Question: Which step of Bertrand's theorem does a weak quartic term break, and by how much?

I am modelling a single rubidium atom in an optical dipole trap as a particle in a spherically symmetric Gaussian well. Near the bottom the potential is harmonic with a weak quartic correction. Bertrand's theorem singles out −1/r and r² as the central potentials whose bounded orbits all close, and the same two potentials have quantum levels that are degenerate in l. My potential is neither, but it is close to one of them. Where does the proof stop applying to it? If the ellipse precesses, how fast does it do so when it is far from circular? And is the splitting of the quantum levels the same effect? I would like a derivation and some numbers.

Answer

The assumption you lose is that the orbits close at every radius. In the proof it makes the apsidal angle independent of the size of the orbit, and that is what forces a power law. With a quartic term the angle depends on the orbit, at first order through the angular momentum L alone. The ellipse then turns at a rate KL, with K a constant, and each oscillator shell splits like the levels of a rigid rotor with moment of inertia 1/K. For an atom of mass m in a Gaussian well of waist w, K = 1/(2mw²), whatever the depth of the well.

1. Where the assumption enters

Take a nonrelativistic particle of mass m in a static, smooth, central potential V(r) with V′ > 0, where a prime means d/dr. Its energy is E, its angular momentum is L > 0, and the magnitude of its radial momentum is

p = √(2m(E − V) − L²/r²).

A bounded orbit runs between an inner turning point r₁ and an outer one r₂. Define the apsidal angle Φ as the polar angle swept from one to the other, in half a radial period:

Φ = ∫ L dr/(r²p), taken from r₁ to r₂.   (1)

A non-circular orbit closes if Φ/π is rational and fails to close otherwise. The proof has three steps.

Step 1: nearly circular orbits. A circular orbit sits at a stationary point of V + L²/(2mr²), so L² = mr³V′, and its angular velocity Ω obeys Ω² = V′/(mr). The second derivative of the same effective potential gives the frequency κ of small radial oscillations, κ² = (V″ + (3/r)V′)/m. The circle is stable if κ² > 0. Half a radial period lasts π/κ, so in the circular limit

Φ = π/β,   β² = κ²/Ω² = 3 + rV″/V′.   (2)

Closure has not been used yet, and β is in general a function of r.

Step 2: closure at every radius. Suppose that the circular orbits are stable over an interval of radii and that all bounded orbits near them close. These neighbouring orbits fill a connected region of the (E, L) plane on which Φ is continuous. A continuous function on a connected set that takes no irrational values is constant. Hence Φ is constant, and so is its circular limit π/β. This is where the assumption enters: it turns (2) from a formula for β into a differential equation for V. With s = β² − 2 and a constant k > 0, the solution on that interval is V′ = k r^(s−1), that is

V = (k/s) r^s for s > −2, s ≠ 0,   or   V = k ln r for s = 0,   (3)

up to an additive constant. In each case the circular limit is Φ = π/√(s + 2).

Step 3: finite eccentricity. For u = 1/r as a function of the polar angle θ, Binet's orbit equation is d²u/dθ² + u = mV′/(L²u²). For the potentials (3) its right side is proportional to u^(1−β²). Put u = u₀(1 + ξ), with u₀ the circular orbit of the same L, and expand to third order in ξ:

d²ξ/dθ² + β²ξ = c₂ξ² + c₃ξ³,   (4)

c₂ = β²(β² − 1)/2,   c₃ = −β²(β² − 1)(β² + 1)/6.

Through second order in a small amplitude b, the solution is

ξ = b cos νθ + (c₂b²/(2β²))(1 − (1/3) cos 2νθ).

At third order the terms in cos νθ must balance, which fixes the frequency ν:

ν² = β² − b²[5c₂²/(6β²) + 3c₃/4] = β² − b²β²(β² − 1)(β² − 4)/12.

Successive turning points are π/ν apart, so

Φ = (π/√(s + 2)) [1 + (s + 1)(s − 2)b²/24 + …].   (5)

Since Φ has to be constant, s = −1 or s = 2. Both do give closed orbits. For s = −1 Binet's equation is linear and Φ = π. For s = 2 each Cartesian coordinate oscillates at the same frequency, the orbit is an ellipse centred on the origin, and Φ = π/2. With n the number of radial nodes and l the orbital quantum number, the Coulomb levels depend on n + l and the oscillator levels on 2n + l. In both cases the combination is n + (Φ/π)l, so states of different l share an energy.

Step 3 takes the power law as its input. Once step 2 is given up, (5) no longer applies, and the dependence of Φ on the shape of the orbit has to be found afresh.

2. Dropping it: the first correction at any eccentricity

Keep the potential static and central, and take

V = mω²r²/2 + λr⁴,   (6)

with |λ|r₂² ≪ mω², so that the quartic term is small along the whole orbit. For λ < 0, read (6) as the start of the Taylor series of a well that is bounded below. Equation (2) gives

β² = 4 + 8λr²/(mω² + 4λr²).   (7)

This depends on r for any λ ≠ 0, so the conclusion of step 2 fails, and the bounded orbits cannot all close. To first order in λ, a nearly circular orbit has Φ = (π/2)(1 − λr²/(mω²)).

For an orbit of any shape, use the radial action S(E, L) = ∫ p dr, taken from r₁ to r₂. Because p vanishes at both limits, the motion of the limits contributes nothing to a first derivative of S. Differentiating with respect to L and comparing with (1) gives Φ = −∂S/∂L. Differentiating with respect to λ at fixed E and L gives the first-order change

δS = −λ ∫ r⁴ m dr/p = −λ ∫ r⁴ dt = −λτ⟨r⁴⟩.

Here τ = π/(2ω) is the time from the inner to the outer turning point of the unperturbed ellipse, and ⟨r⁴⟩ is the time average on that ellipse.

An ellipse with semi-axes A ≥ B has E = mω²(A² + B²)/2 and L = mωAB, and on it

r² = (A² + B²)/2 + ((A² − B²)/2) cos 2ωt.

Squaring and averaging gives

⟨r⁴⟩ = (A² + B²)²/4 + (A² − B²)²/8 = (3E²/ω² − L²)/(2m²ω²).   (8)

Now define

K = −λ/(m²ω²),

which has the dimension of an inverse moment of inertia. Then δS = (πK/(4ω))(3E²/ω² − L²), and its derivative with respect to L yields

Φ = (π/2)(1 + KL/ω) + O(λ²).   (9)

The energy has dropped out, and no expansion in the eccentricity was made. For a circle L = mωr², and (9) reduces to the result that followed from (7).

In each interval τ the orbit sweeps an angle that exceeds a right angle by Φ − π/2. The axes of the ellipse therefore turn at the mean rate

Ωₚ = (Φ − π/2)/τ = KL,   (10)

counted positive in the sense of the orbital motion. A well that is softer than harmonic has λ < 0 and K > 0, and its ellipses advance. In a stiffer well they regress.

3. The same correction in the spectrum

The unperturbed levels are ħω(N + 3/2), with N = 2n + l. Shell N contains l = N, N − 2, …, down to 1 or 0, each value once. The perturbation λr⁴ commutes with the angular momentum, so within a shell it is diagonal in the states of definite l and L₃. The first-order shifts are its expectation values in those states.

Put ρ = mωr²/ħ. The radial functions are r^l exp(−ρ/2) times a Laguerre polynomial in ρ of degree n and order l + 1/2. For normalised states of fixed l, the three-term recurrence of these polynomials reads

ρ|n⟩ = (N + 3/2)|n⟩ − √((n + 1)(n + l + 3/2)) |n + 1⟩ − √(n(n + l + 1/2)) |n − 1⟩.   (11)

The expectation value of ρ² is the squared norm of this vector:

⟨ρ²⟩ = (N + 3/2)² + (n + 1)(n + l + 3/2) + n(n + l + 1/2)
     = [3(N + 3/2)² − l(l + 1) + 3/4]/2.

Since λr⁴ = −Kħ²ρ², the levels to first order are

E(N, l) = ħω(N + 3/2) + (Kħ²/2)[l(l + 1) − 3(N + 3/2)² − 3/4].   (12)

The premise here is |K|ħ(N + 3/2)² ≪ ω, which makes the matrix elements of the perturbation small compared with the spacing of the shells. The last two terms in the bracket move a shell as a whole. The term Kħ²l(l + 1)/2 is the energy of a rigid rotor with moment of inertia 1/K, and it removes the degeneracy in l. Each level keeps its 2l + 1 orientations, because the potential is still central. Neighbouring levels of one shell are separated by

E(N, l + 2) − E(N, l) = Kħ²(2l + 3).   (13)

To see that this splitting is the precession, we need an operator for the direction of the ellipse. Let aⱼ = (mωxⱼ + ipⱼ)/√(2mħω), for j = 1, 2, 3, be the lowering operators built from the Cartesian coordinates xⱼ and momenta pⱼ. The nine products aⱼ†aₖ conserve N, so they commute with the harmonic Hamiltonian; they generate its hidden U(3) symmetry. Take the combination

Q = (a₁† + ia₂†)(a₁ + ia₂).

On a classical ellipse in the (x₁, x₂) plane whose major axis makes an angle χ with the x₁ axis, Q has the value (mω/(2ħ))(A² − B²) exp(2iχ). Its phase thus records the direction of the axis, and its conservation says that the axis stays put.

The oscillator state with quantum numbers n, l and L₃ = ħl is proportional to (a†·a†)^n (a₁† + ia₂†)^l |0⟩. Commuting a₁ + ia₂ through to the vacuum shows that, for n ≥ 1, Q turns this state into the one with n − 1, l + 2 and L₃ = ħ(l + 2). So the quantity that fixes the axis classically is also the operator that connects the degenerate values of l.

With the quartic term present, prepare a superposition of these two states. The expectation value of Q then varies as exp(iΔEt/ħ), with ΔE the gap (13). Equating its phase with 2χ gives

dχ/dt = Kħ(l + 3/2).

This is (10) with L = ħ(l + 3/2), the mean of the values ħ(l + 1/2) and ħ(l + 5/2) that the semiclassical rule assigns to the two states. The splitting is 2ħ times the precession rate, the factor 2 arising because an ellipse returns to itself after half a turn.

4. The size in a rubidium trap

Model the trap as a conservative, spherically symmetric potential of depth U₀ and waist w, acting on one atom in one internal state:

V = U₀[1 − exp(−2r²/w²)] = 2U₀r²/w² − 2U₀r⁴/w⁴ + ….   (14)

Comparison with (6) gives ω² = 4U₀/(mw²) and λ = −2U₀/w⁴. Both are proportional to the depth, which cancels from their ratio:

K = 1/(2mw²).   (15)

K is positive, so the ellipses advance and the energy rises with l within a shell. To leading order the semi-axes are the turning radii and L = mωr₁r₂, so (9) and (10) become

Φ − π/2 = πr₁r₂/(4w²),   Ωₚ = ωr₁r₂/(2w²).   (16)

The condition on the orbit is now r₂² ≪ w².

Take ⁸⁷Rb with m = 86.909 amu, an assumed waist w = 2 µm and an assumed depth U₀/k_B = 100 µK, where k_B is Boltzmann's constant. All the numbers below belong to this model. Its trap frequency is ω/(2π) = 15.6 kHz.

Classical orbit. Choose r₁ = 0.2 µm and r₂ = 0.4 µm. The expansion parameter |λ|r₂²/(mω²) = r₂²/(2w²) equals 0.020. In the harmonic approximation the orbit has E/k_B = 10 µK and L = 10.7 ħ. The apsidal angle exceeds a right angle by 0.90°, which is a fraction 0.010 of the value in Bertrand's theorem. This excess accumulates at the rate Ωₚ = 978 rad/s. At first order the major axis has turned through a right angle, and so lies where the minor axis started, after 1.61 ms, or 25 trap periods.

Quantum levels. The rotor term in (12) is ħ²l(l + 1)/(4mw²), which in frequency units is 7.27 Hz times l(l + 1). The lowest shell that contains two values of l is N = 2, for which Kħ(N + 3/2)²/ω = 0.011. Its l = 2 level lies above its l = 0 level by

ΔE = 3ħ²K = 3ħ²/(2mw²),   ΔE/h = 43.6 Hz.

In a superposition of the two states described in section 3, the axis turns through a right angle in h/(2ΔE) = 11.5 ms.

Relative to the spacing of the shells, the splitting is

ΔE/(ħω) = 3ħω/(8U₀) = 0.28 %.

Deepening the trap at fixed waist lowers this ratio as 1/√U₀, but it leaves the first-order splitting in hertz unchanged. Widening the trap lowers the splitting as 1/w².

5. The next term in the Gaussian well

The numbers above use the quartic term to first order. The following order contains both its square and the r⁶ term of (14), and the two can be handled together by going back to the full Gaussian.

For nearly circular orbits, (14) gives rV″/V′ = 1 − 4r²/w², so (2) becomes

Φ = π/(2√(1 − r²/w²)).   (17)

Circular orbits are stable for r < w, and over that interval Φ rises continuously from π/2 without bound. It passes through rational and irrational multiples of π alike, which is the behaviour that step 2 excluded.

For an eccentric orbit put y = r²/w², ε = E/U₀ and Λ² = L²/(2mU₀w²). Equation (1) becomes

Φ = ∫ Λ dy/(2y√F),   F(y) = y(ε − 1 + exp(−2y)) − Λ²,   (18)

taken between the zeros y₁ = r₁²/w² and y₂ = r₂²/w² of F. The two conditions F(y₁) = F(y₂) = 0 fix ε and Λ for given turning radii. Write F = (y − y₁)(y₂ − y)G(y) and σ = y₁ + y₂. Dividing the series F = −Λ² + εy − 2y² + 2y³ − (4/3)y⁴ + … by the quadratic factor gives

G(y) = 2 − 2(σ + y) + (4/3)(σ² − y₁y₂ + σy + y²) + …,

and setting y = 0 in F gives Λ² = y₁y₂G(0). The substitution y = σ/2 + ((y₂ − y₁)/2) cos ψ removes the square-root singularities at the turning points:

Φ = (√(y₁y₂)/2) ∫ √(G(0)/G(y)) dψ/y, with ψ from 0 to π.

Through second order in the small quantities y, y₁ and y₂,

√(G(0)/G(y)) = 1 + y/2 + σy/6 + y²/24.

The integrals needed are ∫ dψ/y = π/√(y₁y₂), ∫ dψ = π and ∫ y dψ = πσ/2. They give

Φ − π/2 = (πr₁r₂/(4w²)) [1 + 3(r₁² + r₂²)/(8w²) + …].   (19)

The leading term reproduces (16) without the use of the action, and for r₁ = r₂ the bracket agrees with the expansion of (17). For the orbit of section 4, the next term raises the excess angle by 1.9 % of its first-order value.

The table lists Φ − π/2 in degrees for r₂ = 0.4 µm and four inner radii. The last column is the numerical value of (18) in the first three rows and the circular limit (17) in the fourth.

r₁ (µm)    first order (16)    two terms (19)    full Gaussian
0.1        0.4500              0.4572            0.4572
0.2        0.9000              0.9169            0.9172
0.3        1.3500              1.3816            1.3824
0.4        1.8000              1.8540            1.8559

The first-order excess falls short of the full one by 1.6 % in the first row and by 3.0 % in the last. With the second term included, all four rows agree with the full value to within a fifth of a percent.

The plot below follows the excess angle Φ − π/2 to larger outer radii r₂, with r₁ = 0.2 µm and w = 2 µm held fixed. The first-order result (16) is a straight line that stays close to the full Gaussian value (18) while r₂² ≪ w², and falls increasingly short of it as the orbit reaches out towards the waist. The second term in (19) makes up most of the difference over the range shown.

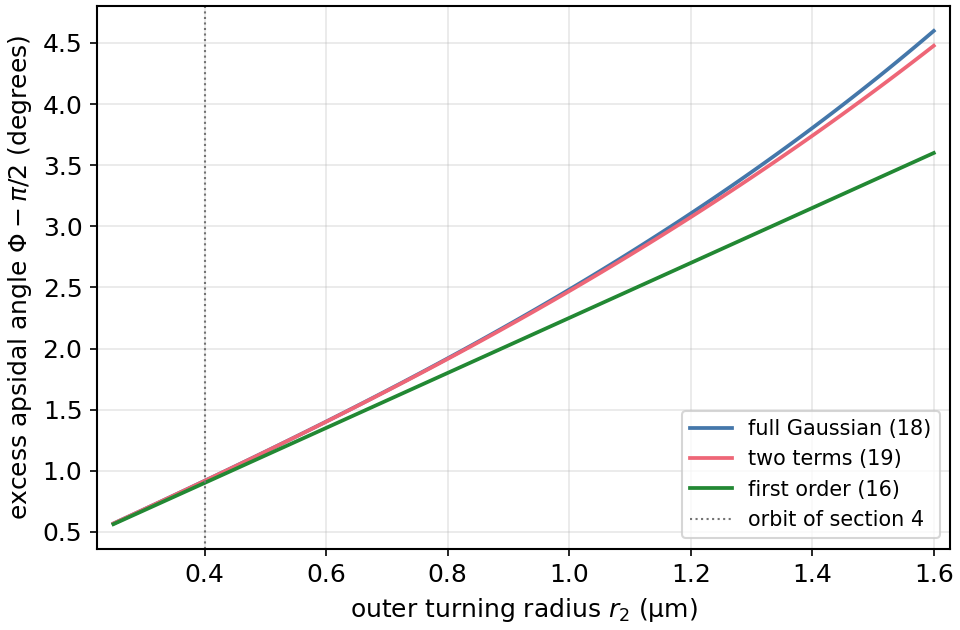

For the spectrum, expand (14) through r⁸, represent ρ by the matrix (11) in the ten lowest radial states of each l, and diagonalise the Hamiltonian for l = 0 and l = 2. The splitting of the N = 2 shell comes out as 43.68 Hz, against 43.61 Hz from the first-order formula ΔE = 3ħ²/(2mw²), a difference of 0.16 %.